Stabilising a spin qubit with its own measurement record

A single qubit is enough to see how Markovian feedback reshapes a master equation. Take a model electron spin in a semiconductor quantum dot, in the frame rotating at its precession frequency, so that H = 0. A probe monitors σz, and a resonant drive applies the feedback.

General statement (Wiseman–Milburn)

Let c be the monitored operator, η the detection efficiency (0 < η ≤ 1) and F a Hermitian operator. The homodyne current is normalised as

I(t) dt = ⟨c + c†⟩ dt + dW/√η,

where dW is an Itô increment with mean 0 and dW² = dt. Feedback H_fb = ħ I(t) F, acting just after each measurement step with vanishing delay, gives the averaged equation

dρ/dt = −i[H/ħ + (c†F + Fc)/2, ρ] + D[c − iF]ρ + ((1 − η)/η) D[F]ρ,

with D[A]ρ = AρA† − (A†Aρ + ρA†A)/2.

The model, solved from its trajectories

Choose c = √κ σz and F = g√κ σy, with measurement rate κ and dimensionless gain g > 0. Write ρ = (1 + xσx + yσy + zσz)/2.

Step 1: measure. The homodyne stochastic master equation changes the Bloch components by

dx = −2κx dt − 2√(ηκ) xz dW
dy = −2κy dt − 2√(ηκ) yz dW
dz = 2√(ηκ) (1 − z²) dW

Step 2: feed back. The drive rotates the spin about y by the angle

θ = 2g√κ I dt = 4gκz dt + 2g√(κ/η) dW,

which takes x to x cos θ + z sin θ, and z to z cos θ − x sin θ.

Step 3: average. Keep terms of order dt, using θ² = (4g²κ/η) dt. In the x equation, the mean current contributes 4gκz². The correlation between the measurement noise and the rotation contributes 4gκ(1 − z²). Their sum no longer depends on z. In the z equation the two corresponding terms cancel. Hence the averages obey

dx/dt = 4gκ − 2κ(1 + g²/η) x
dy/dt = −2κy
dz/dt = −(2κg²/η) z

Starting from the fully mixed state, y = z = 0 and

x(t) = [2g/(1 + g²/η)] · [1 − exp(−2κ(1 + g²/η)t)].

Comparison with the general statement

Since σzσy + σyσz = 0, the Hamiltonian correction vanishes. The remaining terms contribute:

D[c − iF]: 4gκ − 2κ(1 + g²)x to dx/dt, −2κy to dy/dt, −2κg²z to dz/dt
((1 − η)/η) D[F]: −2κg²x(1 − η)/η to dx/dt, 0 to dy/dt, −2κg²z(1 − η)/η to dz/dt

Their sums are the three equations found from the trajectories.

Choosing the gain

Because 1 + g²/η ≥ 2g/√η, the steady value of x cannot exceed √η. It reaches √η at g = √η, where the relaxation rate is 4κ. For η = g = 1, the operator c − iF annihilates the +1 eigenstate of σx, so the feedback holds the spin in that pure state.

The plot below shows the steady value of x against the gain g for three detection efficiencies η. Each curve rises to its maximum √η at g = √η and falls again at larger gain. A less efficient detector thus lowers the maximum and moves it to a smaller gain.

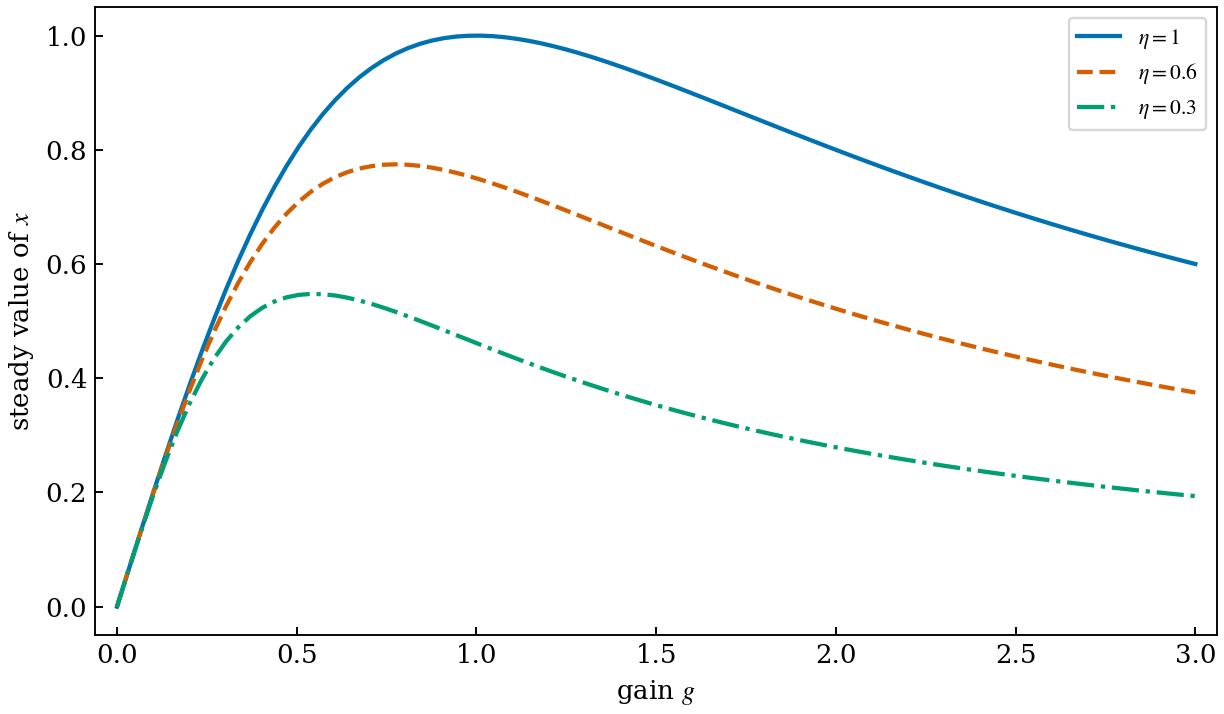

Numbers

Assume κ = 10⁶ s⁻¹ and η = 0.6.

Best gain: g = 0.775
Steady x at this gain: 0.775
Steady x at g = 1: 0.750
Relaxation time at the best gain: 250 ns
x after 500 ns, closed form: 0.66977
x after 500 ns, matrix exponential of the general equation: 0.66977

The last two lines agree: the averaged trajectories and the general master equation describe the same evolution.